# Pitch and radius of a glancing-angle helix

**Setup and conventions.** I want the shape of a Cu column grown on a turning substrate, one full turn per 100 nm of growth. Height $z$ is measured along the substrate normal, and "growth" means gain in height. The symbols are:

- $v$, the vertical growth speed of the column tip, which I set to 0.5 nm/s;
- $\omega$, the steady angular speed of the substrate about its normal, in rad/s;
- $\alpha$, the angle between the beam and the normal, which I set to 85°;
- $\beta$, the angle between the column axis and the normal in a film grown with the same beam and the drive off. I assume 55° for it;
- $P$, the pitch, which is the height gained per turn;
- $R$, the radius of the helix traced by the column axis. It is not the thickness of the column.

Both angles lie between zero and a right angle. No property of copper enters except through the assumed $\beta$, so the radii below belong to this model column.

I also take the column to track the turning beam. This means two things: at each moment the tip leans towards the present azimuth of the source, and its tilt keeps the drive-off value $\beta$.

## Attempt 1: WRONG, kept for the record

*The radius in this section is false. The pitch is right.*

One turn takes the time $2\pi/\omega$. In that time the tip rises by

$$P=\frac{2\pi v}{\omega}.$$

For the sideways motion I argued as follows. The atoms come in along the beam, so the tip advances along the beam. While it rises by $dz$ it therefore moves sideways by $dz\,\tan\alpha$, and its horizontal speed is

$$u_{\text{wrong}}=v\tan\alpha .$$

The direction of this horizontal velocity turns at the rate $\omega$. A point that moves at constant speed $u$ while its direction turns at the rate $\omega$ runs on a circle of radius $u/\omega$. Hence

$$R_{\text{wrong}}=\frac{v\tan\alpha}{\omega}=\frac{P\tan\alpha}{2\pi}.$$

With $P$ = 100 nm and $\alpha$ = 85° this gives $R_{\text{wrong}}$ = 182 nm. **This value is wrong.**

## The symptom

My first checks let the formula through. It has the dimension of a length. It gives a straight vertical column for $\alpha=0$. Its axis closes sideways after each turn. None of these checks can tell one angle from another: $\tan\beta$ in place of $\tan\alpha$ would pass the dimension and closure checks equally well, and a beam along the normal gives no preferred azimuth to lean towards.

The check that fails is a short piece of the column. Take two points on a helix of radius $R$ and pitch $P$, separated in height by $h\le P$. Seen from above they are two points on a circle, separated by the angle $2\pi h/P$. Their horizontal distance is the chord

$$d(h)=2R\sin\frac{\pi h}{P}.$$

There is also an upper bound on this distance. By the tracking premise each element of the axis leans at $\beta$, so the horizontal path run while the tip rises by $h$ has the length $h\tan\beta$. A chord can't be longer than the path between its ends:

$$d(h)\le h\tan\beta .$$

I put in $h$ = 5 nm. The bound is 7.14 nm. The wrong radius gives a chord of 56.9 nm, which breaks the bound. The straight line between the two points would lean at 85.0° from the normal, although each element between them leans at 55°.

Slow rotation shows the same conflict without any numbers. I hold $h$ fixed and let the pitch grow without limit, which is the approach to a drive that stands still. With the wrong radius,

$$\lim_{P\to\infty}\frac{P\tan\alpha}{\pi}\sin\frac{\pi h}{P}=h\tan\alpha .$$

The column then becomes a straight rod inclined at $\alpha$. But the drive-off film has columns inclined at $\beta$, by the definition of $\beta$. The formula contradicts its own input unless $\alpha=\beta$.

## The faulty line

The fault is in the line

$$u_{\text{wrong}}=v\tan\alpha ,$$

and in the sentence before it: "the atoms come in along the beam, so the tip advances along the beam".

The angle $\alpha$ describes the path of an atom before it lands. The tip's motion describes where the collected material adds up. The first doesn't determine the second by itself, and a flat surface shows this. Let a uniform beam carry $J$ atoms per unit time through unit area normal to the beam. Let each atom stick where it lands and add the volume $\Omega$. Each unit of surface area then gains the same volume per unit time, and the surface rises at the speed

$$v_{\text{flat}}=J\,\Omega\cos\alpha .$$

It stays flat and moves along its normal, however oblique the beam is. So an inclined atomic path doesn't imply that a growing feature is inclined at the same angle.

For a column, the inclination that converts height into sideways motion is the inclination of the column itself. That is $\beta$. The rest of the attempt, from the turning velocity to the circle, stands.

## Mended derivation

I work in a frame fixed to the substrate, with $x$ and $y$ in its plane and $z$ along the outward normal. Seen from above, looking down on the film, the substrate turns counterclockwise. In the substrate frame the source then goes round clockwise. I start the clock when the source stands at azimuth zero, so its azimuth is $-\omega t$.

**Step 1, velocity of the tip.** The tip rises at $v$ and leans at $\beta$ towards the source. Its horizontal speed is $v\tan\beta$, and

$$\dot x=v\tan\beta\cos\omega t,\qquad \dot y=-v\tan\beta\sin\omega t,\qquad \dot z=v .$$

**Step 2, integration.** With the foot of the column at the origin,

$$x=\frac{v\tan\beta}{\omega}\sin\omega t,\qquad y=\frac{v\tan\beta}{\omega}\,(\cos\omega t-1),\qquad z=vt .$$

**Step 3, radius.** I shift the origin to the point $(0,-v\tan\beta/\omega)$. The squared horizontal distance from it is

$$x^2+\left(y+\frac{v\tan\beta}{\omega}\right)^2=\left(\frac{v\tan\beta}{\omega}\right)^2 ,$$

which doesn't depend on time. The axis runs on a cylinder of radius $v\tan\beta/\omega$ and rises steadily, so it is a helix.

**Step 4, pitch.** The horizontal position and the horizontal velocity both repeat after $t=2\pi/\omega$. The height gained in that time is $P=2\pi v/\omega$. Eliminating $v/\omega$ gives the result:

$$\boxed{\,P=\frac{2\pi v}{\omega},\qquad R=\frac{v\tan\beta}{\omega}=\frac{P\tan\beta}{2\pi}\,}$$

It rests on steady $v$ and $\omega$, a constant tilt $\beta$, and a tip that follows the source azimuth without delay.

**Sense of winding.** Relative to the axis of the cylinder, the tip goes round clockwise, seen from above, while it rises. The helix is left-handed. Reversing the drive reverses the handedness and leaves $P$ and $R$ unchanged.

**A way to see the radius.** Multiplying by $2\pi$ gives

$$2\pi R=P\tan\beta .$$

The right side is the sideways offset that a straight, drive-off column reaches at height $P$. Rotation winds this same horizontal path once round a circle. In the present setting the path is 143 nm long.

**The symptom again.** With the mended radius the chord is

$$d(h)=\frac{P\tan\beta}{\pi}\sin\frac{\pi h}{P}.$$

Since $\sin q\le q$ for $q\ge0$, it obeys $d(h)\le h\tan\beta$. For $P\to\infty$ it tends to $h\tan\beta$, the offset of the drive-off column. At $h$ = 5 nm it is 7.11 nm, within the bound of 7.14 nm.

The plot below shows both chords and the bound for separations up to half a turn, with $P$ = 100 nm, $\alpha$ = 85° and $\beta$ = 55° held fixed. The wrong chord runs above the bound over this whole range, while the mended chord starts along the bound and then falls below it as the path curves.

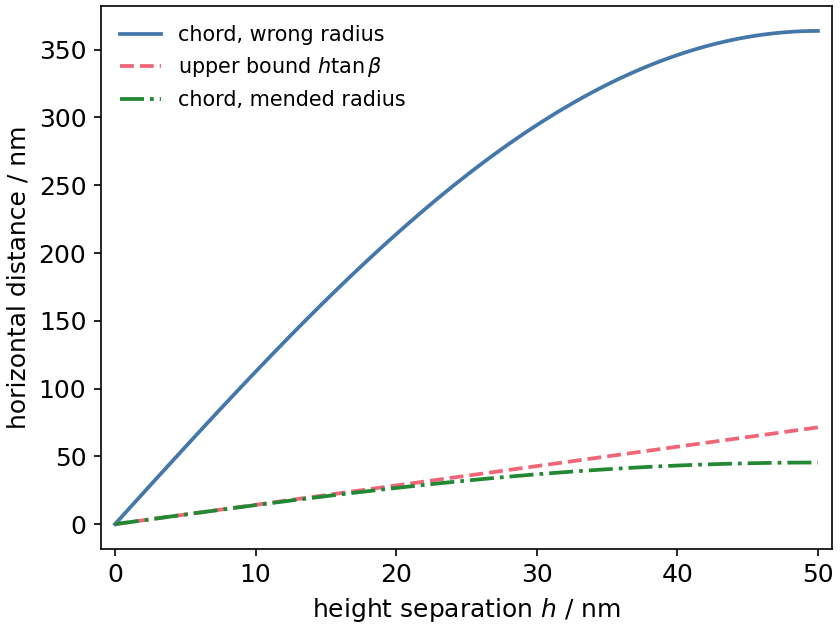

## Size of the error in this setting

One turn per 100 nm at 0.5 nm/s takes 200 s, so the drive must run at $\omega$ = 0.0314 rad/s. These two numbers are the same in both versions, because neither angle enters the pitch.

The radius differs:

| Quantity | With $\beta$ (right) | With $\alpha$ (wrong) |
|---|---:|---:|
| Pitch / nm | 100 | 100 |
| Helix radius / nm | 22.7 | 182 |
| Inclination of the axis / degrees | 55 | 85 |
| Axis length per turn / nm | 174 | 1150 |
| Radius of curvature of the axis / nm | 33.9 | 183 |

The wrong radius is too large by 159 nm. As a factor,

$$\frac{R_{\text{wrong}}}{R}=\frac{\tan\alpha}{\tan\beta},$$

which is 8.00 here. The factor contains neither $v$ nor $\omega$, so a change of pitch at the same two angles doesn't remove it.

The last two rows follow from the velocity in Step 1. The tip's speed along the axis is $v/\cos\beta$, so one turn has the length

$$L=\frac{P}{\cos\beta}.$$

The acceleration has the size $\omega v\tan\beta$ and is perpendicular to the velocity. Dividing it by the squared speed gives the curvature

$$\kappa=\frac{\omega v\tan\beta}{v^2/\cos^2\beta}=\frac{2\pi}{P}\sin\beta\cos\beta ,$$

and the radius of curvature is $1/\kappa$. The wrong column is thus both wider and less sharply bent than the right one. Along a steeply inclined axis most of the motion is horizontal, and the bend is then close to that of the large circle.

The right axis passes through these points in its first turn:

| Height / nm | $x$ / nm | $y$ / nm |
|---:|---:|---:|
| 0 | 0 | 0 |
| 25 | 22.7 | −22.7 |
| 50 | 0 | −45.5 |
| 75 | −22.7 | −22.7 |
| 100 | 0 | 0 |

The greatest distance from the vertical line through the foot is $2R$, reached after half a turn. The foot sits on the cylinder, not at its centre.

## What the slip does to a recipe

The same mistake has the opposite effect when I solve for the pitch. Suppose I want a helix radius $R_0$ of 30 nm. The mended relation asks for

$$P=\frac{2\pi R_0}{\tan\beta},$$

which is 132 nm. With $\alpha$ in place of $\beta$ I would set the pitch to 16.5 nm and turn the substrate too fast by the factor 8.00. A column that tracks the beam would then have the radius

$$R_0\,\frac{\tan\beta}{\tan\alpha},$$

which is 3.75 nm instead of 30 nm.

The right recipe needs a value of $\beta$, and an error in that value passes into the radius. At fixed pitch,

$$\frac{dR}{R}=\frac{2\,d\beta}{\sin2\beta}.$$

For an assumed reading error of 2° in the tilt, this first-order formula gives a change of 7.43 percent in the radius.

## Could a lagging column rescue the wrong radius?

The tracking premise deserves its own test, because a lag also changes the radius. I use a simple model. Let the horizontal offset per unit height be the complex slope

$$s(z)=\frac{dx}{dz}+i\,\frac{dy}{dz}.$$

A column that tracks the beam has the slope $\tan\beta\,e^{-ikz}$, with $k=2\pi/P$. I now let the slope relax towards this value over a growth length $\ell$, with $v$ unchanged:

$$\ell\,\frac{ds}{dz}=\tan\beta\,e^{-ikz}-s .$$

The part of $s$ that depends on the start decays as $e^{-z/\ell}$. What remains is

$$s=\frac{\tan\beta}{1-ik\ell}\,e^{-ikz}.$$

Substitution confirms it: $\ell\,ds/dz+s=(1-ik\ell)\,s$, which equals the driving term.

The slope still turns once per height $P$, so the pitch is unchanged. The tip points behind the source by the angle $\arctan k\ell$. The radius is the size of the slope divided by $k$:

$$R_\ell=\frac{P\tan\beta}{2\pi\sqrt{1+(2\pi\ell/P)^2}} .$$

For $\ell/P\to0$ this returns the boxed result. In this model, then, "the column tracks the turning beam" means $2\pi\ell\ll P$.

With an assumed $\ell$ of 5 nm the lag angle is 17.4° and the radius falls from 22.7 nm to 21.7 nm. The square root is at least one for any $\ell\ge0$, so lag of this kind can't raise the radius above $P\tan\beta/(2\pi)$. The wrong value lies above that limit because $\alpha>\beta$ here. No choice of $\ell$ brings it back.

**Entry for the notebook.** The drive sets the pitch through $P=2\pi v/\omega$. The column tilt, read from the drive-off film, sets the radius through $R=P\tan\beta/(2\pi)$. For the model Cu column with one turn per 100 nm, the radius is 22.7 nm.